# Effective bake-time loss during hotplate warm-up

**Result.** A resist-coated blank warms as $T(t)=T_b-D\,e^{-t/\tau}$. If $\ln k$ of the bake reaction is linear in $T$ about $T_b$, the equivalent time lost in a long bake is

$$L_\infty=\tau\,\mathrm{Ein}(a),\qquad a=\frac{E_aD}{RT_b^2},\qquad \mathrm{Ein}(a)=\int_0^a\frac{1-e^{-u}}{u}\,du .$$

For large $a$ this becomes $\tau(\ln a+\gamma)$, with Euler's constant $\gamma=$ 0.577.

The smallest model has one thermal node and one reacting species.

## 1. The model

**Thermal node.** A thick quartz photomask blank is modelled as a plate of uniform temperature $T$. It exchanges heat with a hotplate held at $T_b$ and with nothing else. The resist film has the temperature of the blank and no heat capacity of its own. With thickness $d$, heat capacity per volume $c$ and exchange coefficient $h$,

$$c\,d\,\frac{dT}{dt}=h\,(T_b-T),\qquad T(0)=T_0 .$$

The solution is

$$T=T_b-D\,e^{-t/\tau},\qquad D=T_b-T_0,\qquad \tau=\frac{c\,d}{h}.$$

**Reacting species.** Let $m$ be the fraction of protected groups left. The acid concentration is constant and contained in $k$:

$$\frac{dm}{dt}=-k(T)\,m,\qquad m(0)=1 .$$

The bake ends at time $t$, and the reaction is taken to stop at that instant.

**Rate law.** Start from $\ln k=\text{const}-E_a/(RT)$ with a constant prefactor. To first order in $T-T_b$,

$$\frac1T\simeq\frac1{T_b}+\frac{T_b-T}{T_b^2}.$$

The model adopts the resulting law, with $k_b=k(T_b)$:

$$k=k_b\exp\!\left[-\frac{E_a(T_b-T)}{RT_b^2}\right]=k_b\exp\!\left(-a\,e^{-t/\tau}\right).$$

The exponent is linearised, not $k$ itself.

## 2. Closed solution

Define the equivalent time at $T_b$ and the loss:

$$t_{\rm eq}(t)=\int_0^t\frac{k}{k_b}\,dt',\qquad L(t)=t-t_{\rm eq}(t)=\int_0^t\left[1-\exp\!\left(-a\,e^{-t'/\tau}\right)\right]dt' .$$

Substitute $u=a\,e^{-t'/\tau}$, so $dt'=-\tau\,du/u$:

$$L(t)=\tau\int_{a e^{-t/\tau}}^{a}\frac{1-e^{-u}}{u}\,du=\tau\left[\mathrm{Ein}(a)-\mathrm{Ein}\!\left(a\,e^{-t/\tau}\right)\right].$$

The species equation then integrates to

$$m(t)=e^{-k_b t_{\rm eq}}=\exp\{-k_b\,[t-L(t)]\}.$$

**Long bake.** For $u>0$, $1-e^{-u}<u$, hence $\mathrm{Ein}(w)<w$ for $w>0$. Therefore

$$0<\tau\,\mathrm{Ein}(a)-L(t)<\tau a\,e^{-t/\tau}.$$

As $t\to\infty$, $L(t)\to\tau\,\mathrm{Ein}(a)$. This is the stated result.

## 3. Small and large $a$

**Small $a$.** The integrand tends to 1 as $u\to0$, so $\mathrm{Ein}(a)\simeq a$ and $L_\infty\simeq\tau a$.

**Large $a$.** Let $E_1(a)=\int_a^\infty e^{-u}\,du/u$. Splitting the integral at $u=1$ gives

$$\mathrm{Ein}(a)=\ln a+\left[\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du\right]+E_1(a).$$

The bracket is a standard integral for $\gamma$. Thus, for every $a>0$,

$$\mathrm{Ein}(a)=\ln a+\gamma+E_1(a),\qquad 0<E_1(a)<\frac{e^{-a}}{a}.$$

The upper bound follows from $1/u<1/a$ inside the integral for $E_1$. Dropping $E_1$ gives the logarithmic form.

$a$ is the only parameter of the scaled long-bake loss $L_\infty/\tau=\mathrm{Ein}(a)$, which is plotted here with its two limiting forms. The loss falls increasingly below the small-$a$ line as $a$ grows, and it approaches the logarithmic form from above.

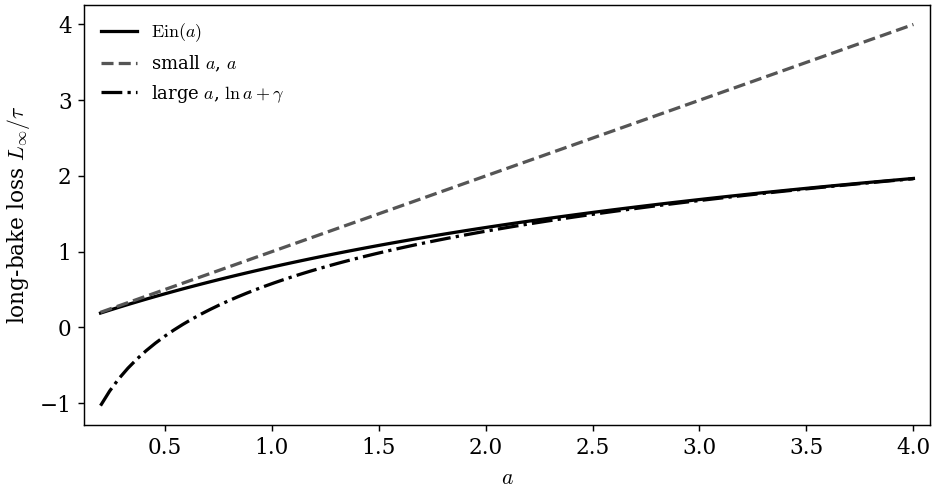

**Reading.** For $a>1$, the rate reaches $k_b/e$ at $t_*=\tau\ln a$. The logarithmic form is $L_\infty\simeq t_*+\gamma\tau$. A reaction switched from zero to $k_b$ at $t_*+\gamma\tau$ has the same long-bake equivalent time, up to $\tau E_1(a)$.

## 4. Numbers for the model blank

Given conditions:

- $T_b=$ 383 K and $T_0=$ 296 K, so $D=$ 87 K
- $d=$ 6.35 mm
- bake time $t=$ 300 s

Assumed parameters:

- $c=$ 2 J/(cm³ K)
- $h=$ 400 W/(m² K)
- $E_a=$ 100 kJ/mol
- $k_b=$ 0.01 s⁻¹

These give $\tau=$ 31.8 s, $a=$ 7.13 and $\mathrm{Ein}(a)=$ 2.542. At $t=0$ the rate ratio $k/k_b$ is 7.98 × 10⁻⁴.

The loss builds up as follows.

| $t/\tau$ | $t$ (s) | $k/k_b$ | $L(t)$ (s) | $L(t)/L_\infty$ (%) |
|---|---|---|---|---|
| 1 | 31.8 | 0.0725 | 31.1 | 38.5 |
| 2 | 63.5 | 0.381 | 56.1 | 69.5 |
| 4 | 127 | 0.878 | 76.7 | 95.0 |
| 8 | 254 | 0.998 | 80.6 | 99.9 |

At the end of the bake, $t_{\rm eq}=$ 219 s and $m=$ 0.112. A blank at $T_b$ from the start would have $m=$ 0.0498.

Linearising $k$ itself would give $k_b(1-a\,e^{-t/\tau})$. This is negative at $t=0$ because $a>1$ here. Its long-bake loss would be $\tau a=$ 226 s instead of 80.7 s.

## 5. Comparison with the general statement

### Other kinetics

Replace the first-order law by $dm/dt=-k(T)\,f(m)$. Since $dt_{\rm eq}=(k/k_b)\,dt$,

$$\frac{dm}{dt_{\rm eq}}=-k_b\,f(m).$$

This is the equation of an isothermal bake at $T_b$, with $t_{\rm eq}$ as its clock. The loss contains no property of $f$. The one-species result therefore carries over to any such law in which a common factor $k(T)$ holds all the temperature dependence.

### Full Arrhenius law

Keep $1/T$ without linearising. Put

$$\varepsilon=\frac{E_a}{RT_b},\qquad \delta=\frac{D}{T_b},\qquad a=\varepsilon\delta,\qquad x=e^{-t/\tau}.$$

Then

$$\ln\frac{k}{k_b}=\varepsilon\left(1-\frac{T_b}{T}\right)=-\frac{a x}{1-\delta x}.$$

The long-bake loss is

$$L_A=\tau\int_0^1\left[1-\exp\!\left(-\frac{ax}{1-\delta x}\right)\right]\frac{dx}{x}.$$

Substitute $v=ax/(1-\delta x)$. Then $x=v/(a+\delta v)$ and

$$\frac{dx}{x}=\left(\frac1v-\frac1{v+\varepsilon}\right)dv .$$

The upper limit is $U=a/(1-\delta)=aT_b/T_0$. Hence

$$\frac{L_A}{\tau}=\mathrm{Ein}(U)-\int_0^U\frac{1-e^{-v}}{v+\varepsilon}\,dv .$$

Two pieces remain:

$$\int_0^U\frac{dv}{v+\varepsilon}=-\ln(1-\delta),\qquad \int_0^U\frac{e^{-v}}{v+\varepsilon}\,dv=e^{\varepsilon}\left[E_1(\varepsilon)-E_1(\varepsilon+U)\right].$$

With $\mathrm{Ein}(U)=\ln U+\gamma+E_1(U)$ and $\ln U+\ln(1-\delta)=\ln a$,

$$\frac{L_A}{\tau}=\ln a+\gamma+E_1(U)+e^{\varepsilon}\left[E_1(\varepsilon)-E_1(\varepsilon+U)\right].$$

**Bound on the linearisation error.** For $0<x\le1$, $ax/(1-\delta x)>ax$, so $L_A>\tau\,\mathrm{Ein}(a)$. In the other direction, $E_1(U)<E_1(a)$ because $U>a$, and the last term is below $\int_0^\infty e^{-v}dv/\varepsilon=1/\varepsilon$. Thus

$$0<L_A-\tau\,\mathrm{Ein}(a)<\frac{\tau RT_b}{E_a}.$$

### Values side by side

| Loss | Value (s) |
|---|---|
| model, finite bake, $L(t)$ | 80.693 |
| long bake, $\tau\,\mathrm{Ein}(a)$ | 80.711 |
| logarithmic form, $\tau(\ln a+\gamma)$ | 80.708 |
| long bake, full Arrhenius, $L_A$ | 81.689 |

The bound $\tau RT_b/E_a$ is 1.01 s. The difference $L_A-\tau\,\mathrm{Ein}(a)$ is 0.978 s.

## 6. Problems

**1. Bake time for a required conversion.** The model blank needs $t_{\rm eq}=$ 200 s. Find the bake time from the long-bake formula and bound the error in $t_{\rm eq}$.

*Solution.* Set $t=t_{\rm eq}+\tau\,\mathrm{Ein}(a)=$ 281 s. The loss at this finite time is smaller than $\tau\,\mathrm{Ein}(a)$ by less than $\tau a\,e^{-t/\tau}$. The equivalent time is therefore too long by less than 0.033 s.

**2. Acid diffusion against deprotection.** Let the acid diffusivity be uniform in space, with its logarithm linear in $T$ and an assumed activation energy $E_d=$ 80 kJ/mol. Compare its lost time with that of deprotection.

*Solution.* The mean square displacement along one axis is $2\int D_{\rm ac}\,dt$, where $D_{\rm ac}$ is the acid diffusivity. The same integral as in section 2 applies, with $a_d=E_dD/(RT_b^2)=$ 5.71. The long-bake difference is

$$\tau\left[\mathrm{Ein}(a)-\mathrm{Ein}(a_d)\right]=\tau\ln\frac{E_a}{E_d}+\tau\left[E_1(a)-E_1(a_d)\right].$$

Its value is 7.07 s; the logarithm alone gives 7.08 s. Deprotection loses more time than diffusion. In the logarithmic form, the difference depends on neither $D$ nor $T_b$.

**3. Uneven heat exchange.** Two regions of a plate are treated as separate nodes without lateral heat flow. One has the exchange coefficient of section 4, the other an assumed 380 W/(m² K). Find the ratio of their remaining fractions $m$ after a long bake.

*Solution.* The parameter $a$ does not contain $h$, so the losses differ by $\Delta L=(\tau_2-\tau)\,\mathrm{Ein}(a)=$ 4.25 s. From $m=e^{-k_b(t-L)}$, the ratio is $m_2/m=e^{k_b\Delta L}=$ 1.043. The region with weaker heat exchange keeps more protected groups.